Lobe area and flux across a periodically driven separatrix

1. Premises and conventions

A classical particle of mass m moves along a coordinate q, with momentum p, under the Hamiltonian

H = H₀ + εH₁,  H₀ = p²/(2m) + V(q),  H₁ = g(q) cos Ωt.  (1)

The drive has amplitude ε > 0, angular frequency Ω > 0 and period T = 2π/Ω. We seek, to first order in ε, the area of the phase plane that leaves a well of V in each period. Areas are measured with dq dp and have the dimension of action, so a flux, which is an area per unit time, has the dimension of energy.

A phase point is written z = (q, p). A prime denotes d/dq. The symbol ∫[a, b] denotes an integral from a to b, and an integral without limits runs over the whole real line. The Poisson bracket is

{X, Y} = (∂X/∂q)(∂Y/∂p) − (∂X/∂p)(∂Y/∂q),

so that a function X(q, p) changes along an orbit at the rate dX/dt = {X, H}.

The premises are the following.

(a) V and g are smooth functions.

(b) V has a maximum at q‡ with V″(q‡) < 0. The zero of energy is chosen so that V(q‡) = 0.

(c) On one side of q‡, V is negative up to a turning point q_t, where V(q_t) = 0 and V′(q_t) ≠ 0. The interval between q‡ and q_t is the well.

(d) The limit ε → 0 is taken at fixed Ω. The constants implied by O(ε) and O(ε²) may depend on Ω.

By (b), the point z‡ = (q‡, 0) is a saddle of the undriven motion, with exponents ±λ, where λ = √(−V″(q‡)/m). By (c), an orbit of zero energy leaves this saddle as t → −∞, turns at q_t and returns to the saddle as t → +∞. This orbit is the separatrix. We write it as z₀(τ) = (q₀(τ), p₀(τ)), with τ the time elapsed since the turning point. The undriven equations are invariant under reversal of time and momentum, and p₀(0) = 0, so q₀ is even in τ and p₀ is odd.

The separatrix encloses the bound states of the well, which have H₀ < 0. Their area is

S₀ = ∮ p dq = m ∫ (dq₀/dτ)² dτ.  (2)

Since the separatrix is itself an orbit, no phase point crosses it when ε = 0.

2. Time and energy as coordinates

Because V′(q_t) ≠ 0, for every energy E close to zero there is an undriven orbit with a turning point close to q_t. Let (q(τ, E), p(τ, E)) be the point that this orbit reaches a time τ after its turning point. Hamilton's equations give ∂q/∂τ = ∂H₀/∂p and ∂p/∂τ = −∂H₀/∂q. The Jacobian of the change of variables is therefore

(∂q/∂τ)(∂p/∂E) − (∂q/∂E)(∂p/∂τ) = (∂H₀/∂p)(∂p/∂E) + (∂H₀/∂q)(∂q/∂E) = ∂H₀/∂E = 1,

where the last step uses H₀(q(τ, E), p(τ, E)) = E. The Jacobian does not vanish and the separatrix does not cross itself, so τ and E are coordinates in a thin strip around any finite stretch of the separatrix. In this strip

dq dp = dτ dE.  (3)

The separatrix is the line E = 0, and the well lies on the side E < 0. By (3), the area between two curves in the strip is the integral over τ of their difference in energy. The problem is thus reduced to the calculation of an energy difference.

3. The driven transition state and its manifolds

Let P be the map that takes a phase point at t = 0 to its position at t = T. The Hamiltonian has period T, so repeated application of P gives the motion at all times nT. By Liouville's theorem P preserves area.

At ε = 0 the saddle is a fixed point of P with multipliers exp(λT) and exp(−λT). Neither multiplier equals 1, so by the implicit function theorem the fixed point persists for small ε. It moves by O(ε) and remains hyperbolic. The orbit through it, z_ε(t), has period T and stays within O(ε) of z‡. We call this periodic orbit the transition state of the driven system.

The points whose orbits approach z_ε(t) as t → +∞ form its stable manifold W_s. Those whose orbits approach it as t → −∞ form its unstable manifold W_u. In the plane t = 0 both are curves that P maps onto themselves. We consider the branches on the side of the well, which at ε = 0 both coincide with the separatrix.

The stable manifold theorem for a hyperbolic fixed point states that finite arcs of these curves, measured from the fixed point, depend smoothly on ε. Over a bounded interval of τ they are therefore graphs,

W_u: E = E_u(τ),  W_s: E = E_s(τ),

with E_u and E_s both O(ε). Let z_u(t) and z_s(t) be the driven orbits that start at t = 0 from the points of these graphs with the same τ. The theorem also gives exponential approach to the periodic orbit, with smooth dependence on ε:

z_u(t) − z_ε(t) = z₀(t + τ) − z‡ + O(ε exp(σt))  for t ≤ 0,
z_s(t) − z_ε(t) = z₀(t + τ) − z‡ + O(ε exp(−σt))  for t ≥ 0.  (4)

Here σ is any fixed rate with 0 < σ < λ. Each of the two orbits follows the separatrix over its own half of the time axis.

4. The Melnikov function

Along a driven orbit the undriven energy changes at the rate

dH₀/dt = {H₀, H₀ + εH₁} = εB(z, t),

where

B(z, t) = {H₀, H₁} = −(p/m) g′(q) cos Ωt.  (5)

The quantity εB is the velocity multiplied by the driving force, that is, the power delivered by the drive.

Apply this relation to z_u(t) and to z_ε(t), and subtract. The difference H₀(z_u(t)) − H₀(z_ε(t)) tends to zero as t → −∞, so integration up to t = 0 gives the first line below. The same argument for z_s(t), integrated from t = 0 to +∞, gives the second:

E_u(τ) − H₀(z_ε(0)) = ε ∫[−∞, 0] (B(z_u(t), t) − B(z_ε(t), t)) dt,
E_s(τ) − H₀(z_ε(0)) = −ε ∫[0, ∞] (B(z_s(t), t) − B(z_ε(t), t)) dt.  (6)

Both integrals converge, since B is smooth and the two orbits in each integrand approach each other exponentially.

We now expand in ε. Each integrand is the separation of two orbits multiplied by the mean gradient of B along the segment that joins them. By (4), the drive changes the separation by O(ε exp(−σ|t|)). It changes the mean gradient by O(ε), and this change multiplies a separation that is itself O(exp(−σ|t|)). Each integrand therefore equals

B(z₀(t + τ), t) − B(z‡, t) + O(ε exp(−σ|t|)).

The second term vanishes because p = 0 at the saddle. The remainder is integrable and contributes O(ε²) to (6).

When the second line of (6) is subtracted from the first, the energy of the periodic orbit cancels and the two half-axes join into one:

E_u(τ) − E_s(τ) = ε ∫ B(z₀(t + τ), t) dt + O(ε²).

The undriven orbit z₀(t + τ) passes its turning point at the time t₀ = −τ. With this time as argument, define the Melnikov function

M(t₀) = ∫ {H₀, H₁}(z₀(t − t₀), t) dt.  (7)

The splitting of the manifolds is then

ΔE(τ) = E_u(τ) − E_s(τ) = εM(−τ) + O(ε²).  (8)

By (5), εM(t₀) is the work that the drive does on a particle which follows the undriven separatrix and turns at the time t₀.

5. Dependence on the phase of the drive

Let G(τ) = g(q₀(τ)) be the coupling function evaluated along the separatrix. By the chain rule, (p₀/m) g′(q₀) = dG/dτ. Substituting (5) into (7) and taking τ = t − t₀ as the variable of integration gives

M(t₀) = −∫ (dG/dτ) cos(Ωτ + Ωt₀) dτ
    = −cos Ωt₀ ∫ (dG/dτ) cos Ωτ dτ + sin Ωt₀ ∫ (dG/dτ) sin Ωτ dτ.

Since q₀ is even, G is even and dG/dτ is odd. The first integral therefore vanishes, and

M(t₀) = A(Ω) sin Ωt₀,  A(Ω) = ∫ (dG/dτ) sin Ωτ dτ.  (9)

The pure sine results from two conventions: the drive is a cosine, and τ is counted from the turning point.

A second form of A follows from integration by parts. Write g‡ = g(q‡). The function G − g‡ has the same derivative as G and vanishes as τ → ±∞, so there is no boundary term:

A(Ω) = −ΩK(Ω),  K(Ω) = ∫ (G(τ) − g‡) cos Ωτ dτ.  (10)

The amplitude is thus fixed by the Fourier transform of the coupling along the separatrix, taken at the frequency of the drive. A constant added to g leaves it unchanged.

From here on we require A(Ω) ≠ 0. Equations (8) and (9) give

ΔE(τ)/ε = −A sin Ωτ + O(ε).  (11)

The zeros of the leading term are simple. By the implicit function theorem each of them continues to a single nearby zero of ΔE, at

τ_n = nπ/Ω + O(ε),

for n in any fixed finite range of integers. At these values W_u and W_s cross transversally, in points that we call X_n.

6. Lobes and the flux

The arcs of W_u and W_s between two successive crossings X_n and X_(n+1) enclose a region called a lobe. By (3), its area is

L = ∫[τ_n, τ_(n+1)] |ΔE(τ)| dτ.

Insert (11). The remainder in ΔE contributes O(ε²), because the interval has finite length. The limits may be replaced by nπ/Ω and (n + 1)π/Ω at no greater cost, because they move by O(ε) and the integrand is O(ε). Hence

L = ε|A| ∫[0, π/Ω] sin Ωτ dτ + O(ε²) = 2ε|A(Ω)|/Ω + O(ε²).  (12)

To convert this area into a flux we need a definition of the bound region in the driven system, and the number of lobes that leave it in a period. Define the region R by a boundary of two arcs: W_u from the fixed point to X₀, and W_s from X₀ back to the fixed point. As ε → 0 this boundary tends to the separatrix, and the area S of R tends to S₀.

The map P carries each manifold onto itself, so it carries a crossing to a crossing. At ε = 0 it advances τ by T = 2π/Ω, which is twice the spacing of the crossings. For small ε it therefore takes X_n to X_(n+2). It follows that the image P(R) is bounded by W_u from the fixed point to X₂ and by W_s from X₂ back to the fixed point.

The boundaries of R and P(R) coincide except between X₀ and X₂. On that stretch R is bounded by W_s and P(R) by W_u, and each region lies on the low-energy side of its boundary. The stretch holds two lobes, one with each sign of ΔE.

In the lobe with ΔE > 0, the points satisfy E_s < E < E_u. They belong to P(R), so they were in R one period earlier, and they do not belong to R now. This is the exit lobe.

In the lobe with ΔE < 0, the points satisfy E_u < E < E_s. They belong to R but not to P(R), so they have entered during the last period. This is the entry lobe.

Since R and P(R) have the same area, the exit and entry lobes have equal areas, to all orders in ε. In each period one lobe leaves R and one enters. The one-way flux is therefore

Φ = L/T = ε|A(Ω)|/π + O(ε²).  (13)

Equations (9), (12) and (13) are the main result. They hold under premises (a) to (d) at any frequency for which A(Ω) ≠ 0.

7. Two consequences

The first consequence is a bound on escape. Let an ensemble fill R uniformly at t = 0, with probability density 1/S inside and zero outside. By Liouville's theorem the density is constant along orbits, so it never exceeds 1/S. The points that leave R in any one period occupy the area L and thus carry a probability of at most L/S. Points that return reduce the probability found outside. After n periods that probability, Π_n, obeys

Π_n ≤ nL/S = k nT,  k = Φ/S.  (14)

Equality holds for n = 1, when the departing area is completely filled. We call k, the one-way flux divided by the area of the reactant region, the transition-state rate constant. To leading order in ε,

k = ε|A(Ω)|/(πS₀).  (15)

The second consequence concerns low frequencies. By (10) and (12), the first-order lobe area is 2ε|K(Ω)|, which tends to 2ε|K(0)| as Ω → 0. This limit can be obtained independently from a static problem.

Replace ε cos Ωt by a constant f, so that the potential is V + fg. Let V‡(f) be the height of its barrier top. The area inside its separatrix is

S_st(f) = 2 ∫ √(2m(V‡(f) − V(q) − fg(q))) dq,

with the integral taken here over the well. Since V′(q‡) = 0, the shift of the barrier position does not affect its height at first order, and dV‡/df = g‡ at f = 0. The motion of the end points contributes nothing to the derivative of S_st, because the integrand vanishes at both. Using m dq/|p| = |dτ| on each half of the separatrix, we find at f = 0

dS_st/df = −∫ (G(τ) − g‡) dτ = −K(0).  (16)

As f passes from −ε to +ε, the static area changes in magnitude by 2ε|K(0)| to first order. The low-frequency limit of the first-order lobe area is therefore the difference between the largest and the smallest area that the static well takes on during a cycle.

8. The double well

In dimensionless variables take m = 1, V = −x²/2 + x⁴/4 and g = x. The undriven equation of motion is d²x/dt² = x − x³, with a saddle at x = 0 and λ = 1. At zero energy (dx/dτ)² = x² − x⁴/2. The solution in the right-hand well that turns at τ = 0 is

x₀(τ) = √2 sech τ,

as substitution confirms: both sides equal 2 sech²τ tanh²τ. Here g‡ = 0, and so K = √2 J, with

J = ∫ exp(iΩτ) sech τ dτ.

To find J, integrate exp(iΩτ) sech τ counterclockwise around the strip between the real axis and the line Im τ = π. The ends of the strip contribute nothing, since sech τ decays there. Because sech(τ + iπ) = −sech τ, the upper edge, traversed from right to left, contributes exp(−πΩ)J. The strip contains one pole, at τ = iπ/2, with residue −i exp(−πΩ/2). The residue theorem gives

(1 + exp(−πΩ)) J = 2π exp(−πΩ/2),

so that J = π sech(πΩ/2). By (10),

A(Ω) = −√2 πΩ sech(πΩ/2).  (17)

To first order in ε, the lobe area and the flux out of the right-hand well are

L = 2√2 πε sech(πΩ/2),  Φ = √2 εΩ sech(πΩ/2).  (18)

For the left-hand well x₀ and A change sign, while L and Φ are the same. The area of one well is S₀ = 2 ∫ sech²τ tanh²τ dτ = 4/3, so (15) gives k = (3√2/4) εΩ sech(πΩ/2).

The lobe area in (18) decreases steadily with Ω, whereas the number of lobes per unit time grows in proportion to Ω. Setting dΦ/dΩ = 0 gives (πΩ/2) tanh(πΩ/2) = 1. The left side increases monotonically from zero, so the flux has a single maximum, which lies at Ω = 0.764.

9. The Morse oscillator in an infrared field

Consider a model diatomic molecule that does not rotate and whose axis lies along a linearly polarized electric field F₀ cos Ωt. Let q be the displacement of the bond from equilibrium and m the reduced mass. We assume the potential and the dipole function

V(q) = D(exp(−2aq) − 2 exp(−aq)),  μ(q) = μ_∞ − (Q/a) exp(−aq).  (19)

Here D is the well depth, 1/a the range, and Q > 0 the slope of the dipole at equilibrium. The interaction energy is −μ(q)F₀ cos Ωt, so ε = F₀ and g = −μ. The constant μ_∞ exerts no force. Since V″(0) = 2a²D, small oscillations have the angular frequency ω = a√(2D/m). We define the dimensionless frequency and drive strength

ν = Ω/ω,  κ = QF₀/(2aD).

This potential has no maximum at finite q. The role of the saddle passes to the point q = ∞, p = 0, and premise (b) has to be replaced. With ξ = exp(−aq/2), the equations of motion become

dξ/dt = −aξp/(2m),  dp/dt = −2aDξ² + 2aDξ⁴ + QF₀ξ² cos Ωt.

The origin ξ = p = 0 is a fixed point of P for every F₀. There are no linear terms, so up to second order in ξ and p the map P is the identity plus T times the period average of the quadratic terms. The drive drops out of this average. In terms of w = p − 2√(mD) ξ, the averaged quadratic equations are

dξ/dt = −(ω/√2)ξ² − aξw/(2m),  dw/dt = (ω/√2)ξw.

The half-line w = 0, ξ > 0 is invariant under them. Motion along it is directed toward the origin, and neighboring points move away from it. These are the conditions of McGehee's stable manifold theorem for a degenerate fixed point, which provides a curve W_s tangent to the half-line. Reversal of time and momentum, a symmetry of (1), turns W_s into W_u. Orbits on W_s dissociate with vanishing final momentum.

Along these curves ξ and p fall off as 1/|t|. Hence H₀ tends to zero, and B = (Q/m)pξ² cos Ωt falls off as 1/|t|³. Equations (6) therefore hold, with the terms in z_ε set to zero. In place of the estimate (4) we adopt a further premise:

(e) The two curves depend smoothly on F₀, and the derivatives of the integrands in (6) with respect to F₀ and τ have integrable bounds, uniformly for small F₀.

The steps from (6) to (15) then carry over, with g‡ = −μ_∞. The region R has finite area although it extends to q = ∞, because on its boundary |p| is proportional to ξ for small ξ, while |dq| = 2|dξ|/(aξ).

To find the separatrix, put Y = exp(aq). The condition H₀ = 0 becomes (dY/dτ)² = ω²(2Y − 1). The turning point is at Y = 1/2, and integration from there gives 2Y − 1 = ω²τ². Thus

q₀(τ) = (1/a) ln((1 + ω²τ²)/2),  dq₀/dτ = 2ω²τ/(a(1 + ω²τ²)).  (20)

With θ = ωτ and ∫ θ²/(1 + θ²)² dθ = π/2, equation (2) gives

S₀ = 2πmω/a² = 2π√(2mD)/a = 4πD/ω.  (21)

Along the separatrix the coupling is G − g‡ = (2Q/a)/(1 + θ²). Closing the contour in the upper half-plane, around the pole at θ = i, gives ∫ exp(iνθ)/(1 + θ²) dθ = π exp(−ν). Therefore K = (2πQ/(aω)) exp(−ν), and

A(Ω) = −(2πQ/a) ν exp(−ν).  (22)

Since A is negative, (11) shows that ΔE is positive between X₀ and X₁, so this is the exit lobe. Its points passed the inner turning point between t₀ = −T/2 and t₀ = 0, up to corrections of first order in the field.

Substituting (21) and (22) into (12), (13) and (15) gives, to first order in F₀,

L = (4πQF₀/(aω)) exp(−ν) = 2κS₀ exp(−ν),
Φ = (2QF₀/a) ν exp(−ν) = 4κDν exp(−ν),
k = (κΩ/π) exp(−ν).  (23)

All three are linear in the field amplitude. At fixed amplitude the flux is greatest at ν = 1, where the derivative of ν exp(−ν) vanishes.

The static argument of Section 7 checks the prefactor. In a constant field ±F₀, the potential is D exp(−2aq) − 2D(1 ∓ κ) exp(−aq) plus a constant. For κ < 1 this is a shifted Morse potential with the same a and with depth D(1 ∓ κ)². By (21) its bound area is S₀(1 ∓ κ). The two areas differ by 2κS₀, which is the limit of L in (23) as ν → 0.

The flux peaks at ν = 1, although the lobe area falls steadily from its static limit. The curves show the first-order results (23) against ν at fixed field amplitude, with L in units of 2κS₀ and Φ in units of 4κD. Below the peak the lobes are large but leave the well rarely, while above it they leave often but are exponentially small.

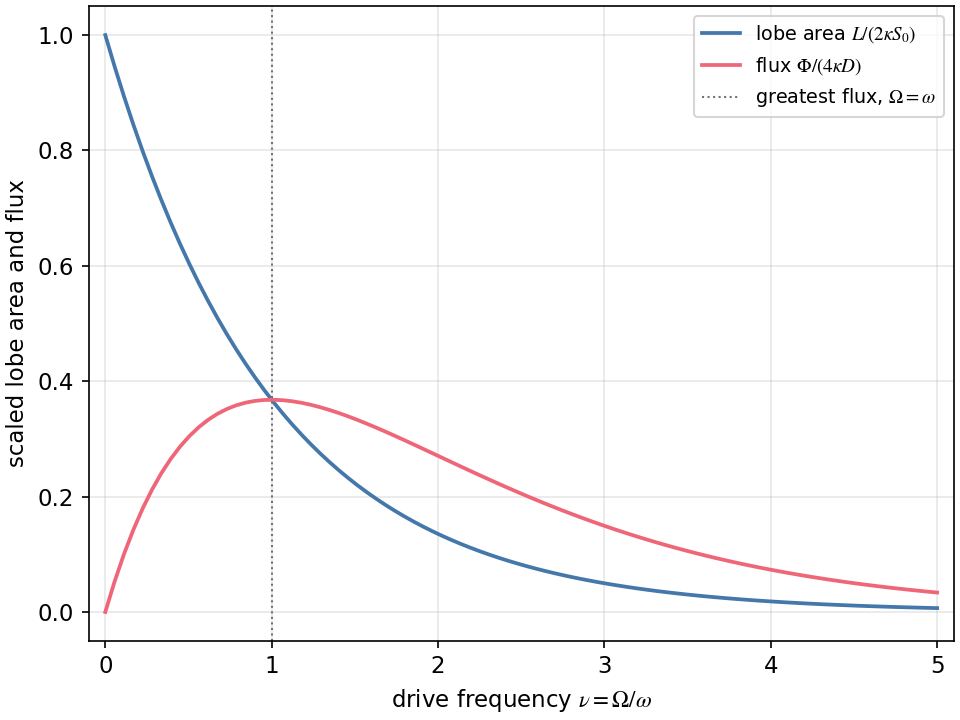

10. Numerical illustration: a Morse model of HF

Take the masses of hydrogen and fluorine as 1.008 amu and 18.998 amu, so that m = 0.957 amu. For the bond we assume the round parameters D = 6 eV, a = 22 nm⁻¹ and Q = 0.3 e, where e is the elementary charge. The results below belong to the classical model (19) with these assumed parameters, and are evaluated to first order in the field.

The small-oscillation frequency is ω = 7.65 × 10¹⁴ s⁻¹, which corresponds to a vacuum wavelength of 2460 nm. By (21), the bound states occupy the area S₀ = 98.5 eV fs, or 23.8 in units of Planck's constant h.

Let the infrared field have the vacuum wavelength 3000 nm and the amplitude F₀ = 5 V/nm. Then Ω = 6.28 × 10¹⁴ s⁻¹ and T = 10.0 fs, and the dimensionless parameters are ν = 0.821 and κ = 0.00568.

By (22), the greatest splitting of the two manifolds in energy is F₀|A| = 155 meV. The lobe area (12) is

L = 2F₀|A|/Ω = 0.493 eV fs = 0.119 h,

so that the fraction L/S₀ = 0.00500 of the bound area is exchanged in each period. The one-way flux (13) is

Φ = F₀|A|/π = 49.3 meV,

which is 98.2 percent of the maximum that the same field amplitude gives at Ω = ω. The transition-state rate constant (15) is

k = Φ/S₀ = 5.00 × 10¹¹ s⁻¹.

By the bound (14), an ensemble that initially fills R uniformly needs a time of at least 1/(2k) = 1.00 ps, or about 100 periods of the field, before half of it can lie outside R.